Temperature window of a ligand removal step

Student: A chlorinated copper layer is exposed to a ligand that carries the chloride away. If removal has a lower barrier than attack on the bare metal, surely any warm enough temperature will do?

Lecturer: Let's derive it, premises first.

(1) The temperature T and the ligand supply are constant during the exposure time t. Volatile products leave and do not return.

(2) Each chlorinated site is removed independently, with rate w_r = ν exp[−E_r/(kT)].

(3) Each unmodified copper atom open to the ligand is lost independently, with rate w_s = ν exp[−E_s/(kT)]. This loss is the leakage.

(4) Both barriers are positive. The prefactor ν is the same for both processes and does not depend on T; it contains the effect of the constant ligand supply. k is Boltzmann's constant.

(5) The chlorinated fraction left at time t must be below ε, and so must the fraction of open unmodified sites that have lost an atom. The tolerance satisfies 0 < ε < 1/2, and we shall take ε ≪ 1 at one marked step.

Student: Start with removal.

Lecturer: Let θ be the fraction of chlorinated sites that remain, with θ(0) = 1. Independent removal at a constant rate gives

dθ/dt = −w_r θ, so d(ln θ)/dt = −w_r, so θ(t) = exp(−w_r t).

The requirement θ(t) < ε becomes, on taking logarithms,

w_r t > ln(1/ε).

Insert the rate and divide by νt:

exp[−E_r/(kT)] > ln(1/ε)/(νt).

Take logarithms again and change the sign, which reverses the inequality:

E_r/(kT) < L_r, with L_r = ln[νt/ln(1/ε)].

The left side is positive, so L_r must be positive, that is, νt > ln(1/ε). Otherwise no temperature meets the requirement. With L_r > 0 we may multiply by T and divide by L_r:

T > T_r, with T_r = E_r/(k L_r).

Student: That is a lower limit. For leakage I would write the same thing with E_s and turn the inequality round.

Lecturer: Then you would allow far too much leakage. Your inequality would be w_s t < ln(1/ε), which permits a lost fraction of up to 1 − ε. Leakage asks for a small lost fraction, not a small surviving one. An open site survives with probability exp(−w_s t), so the lost fraction is

p = 1 − exp(−w_s t).

The requirement p < ε means exp(−w_s t) > 1 − ε, or

w_s t < −ln(1 − ε) = ε + ε²/2 + ε³/3 + …

Here is the marked step: for ε ≪ 1 we keep the first term,

w_s t < ε.

Student: You dropped terms. Could the simplified condition let too much copper go?

Lecturer: No. All the dropped terms are positive, so the simplified condition is the stricter one. If it holds, p < ε holds too.

Student: But the copper beneath the chloride is shielded at first. You treat it as open for the whole exposure.

Lecturer: An atom uncovered at time u is open for t − u. Its chance of loss is 1 − exp[−w_s(t − u)], which does not exceed 1 − exp(−w_s t). The patch that is open from the start is therefore the worst case, and a condition that protects it protects the shielded atoms as well.

Student: And when an atom leaves, the next one down is exposed. Your fraction p ignores that.

Lecturer: Suppose each newly bared atom is lost at the same rate w_s. The site then loses atoms at the constant rate w_s, and the mean number lost in time t is w_s t. So w_s t < ε also keeps the mean leakage, counted in atomic layers, below ε.

Student: All right. Now solve for the temperature.

Lecturer: Insert the rate:

exp[−E_s/(kT)] < ε/(νt), so E_s/(kT) > L_s, with L_s = ln(νt/ε).

Before dividing by L_s we need its sign. From ln ε ≤ ε − 1 we get ln(1/ε) ≥ 1 − ε, and 1 − ε > ε because ε < 1/2. Hence ln(1/ε) > ε, and L_s > L_r > 0. Therefore

T < T_s, with T_s = E_s/(k L_s).

Together the two requirements give the window:

E_r/(k ln[νt/ln(1/ε)]) < T < E_s/(k ln(νt/ε)).

The lower limit is necessary under the premises. The upper limit is sufficient, and it is necessary to leading order in ε.

Student: So my first claim stands: with E_s > E_r there is a window.

Lecturer: Check it. Write G = L_s − L_r = ln[ln(1/ε)/ε], which is positive by the inequality we just proved. The window is open when T_r < T_s:

E_r/L_r < E_s/(L_r + G).

Multiply by the positive quantity L_r + G:

E_r + E_r G/L_r < E_s.

Since E_r/L_r = kT_r, this reads

E_s − E_r > kT_r G.

The leakage barrier must exceed the removal barrier by a finite amount, not merely be larger.

Student: Then I would go hotter and shorten the exposure. The removal rate rises with temperature, so I lose nothing.

Lecturer: You lose selectivity. Divide w_r t > ln(1/ε) by w_s t < ε. The time cancels:

w_r/w_s = exp[(E_s − E_r)/(kT)] > ln(1/ε)/ε.

Taking logarithms gives, for E_s > E_r,

T < T*, with T* = (E_s − E_r)/(kG).

At or above T*, no exposure time meets both the removal requirement and the simplified leakage condition.

Student: And below T*?

Lecturer: There the ratio condition holds, so ln(1/ε)/w_r < ε/w_s, and any t between these two times works. We can also find the shortest exposure that has a window. The opening condition E_s − E_r > E_r G/L_r is the same as L_r > E_r G/(E_s − E_r) = E_r/(kT*). Exponentiate and solve for t:

t > t*, with t* = [ln(1/ε)/ν] exp[E_r/(kT*)].

As t is shortened, L_r and L_s fall, so both edges rise. At t = t* they meet, and the temperature where they meet is T*.

Student: Put numbers in, for an exposure of 5 s.

Lecturer: We take a model chlorinated copper surface. The assumed parameters are ν = 10¹³ per second, E_r = 1.2 eV and E_s = 1.6 eV. We set the tolerance at ε = 0.01. The results belong to this model.

First the logarithms:

νt = 5.00 × 10¹³
L_r = 30.02
L_s = 36.15

Then the edges:

T_r = E_r/(k L_r) = 463.9 K
T_s = E_s/(k L_s) = 513.6 K

The window is 49.7 K wide.

Student: How much did the dropped terms cost us at the upper edge?

Lecturer: Replace ε in L_s by −ln(1 − ε). The edge becomes 513.7 K, so the simplified edge is lower by 0.071 K.

Student: And does the middle of the window really satisfy both requirements?

Lecturer: At the midpoint, 488.8 K, the rates give

chlorinated fraction left: exp(−w_r t) = 6.3 × 10⁻¹⁰
leaked fraction: 1 − exp(−w_s t) = 0.0016

Both are below ε.

Student: How close is this model to having no window at all?

Lecturer: At this exposure the barrier difference must exceed kT_r G = 0.245 eV, and the model has 0.40 eV. With the barriers fixed, the window closes when the exposure is cut to t* = 4.5 × 10⁻⁵ s, where both edges reach T* = 756.9 K. For the 5 s exposure, any temperature between 463.9 K and 513.6 K meets both requirements.

The plot below shows the two edges T_r and T_s against the exposure time, with ν = 10¹³ per second, E_r = 1.2 eV, E_s = 1.6 eV and ε = 0.01 held fixed. To the right of t*, the window is the region above T_r and below T_s. As the exposure is shortened, both edges rise and the window narrows until they meet at T*; to the left of t* their order is reversed and there is no window.

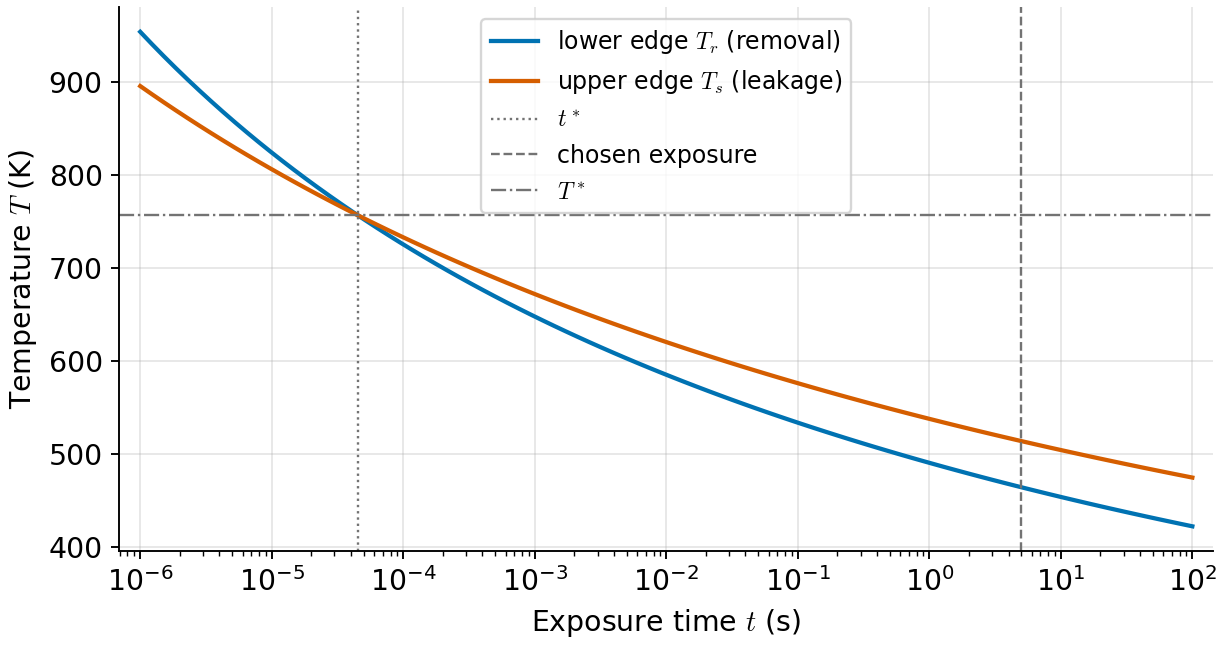

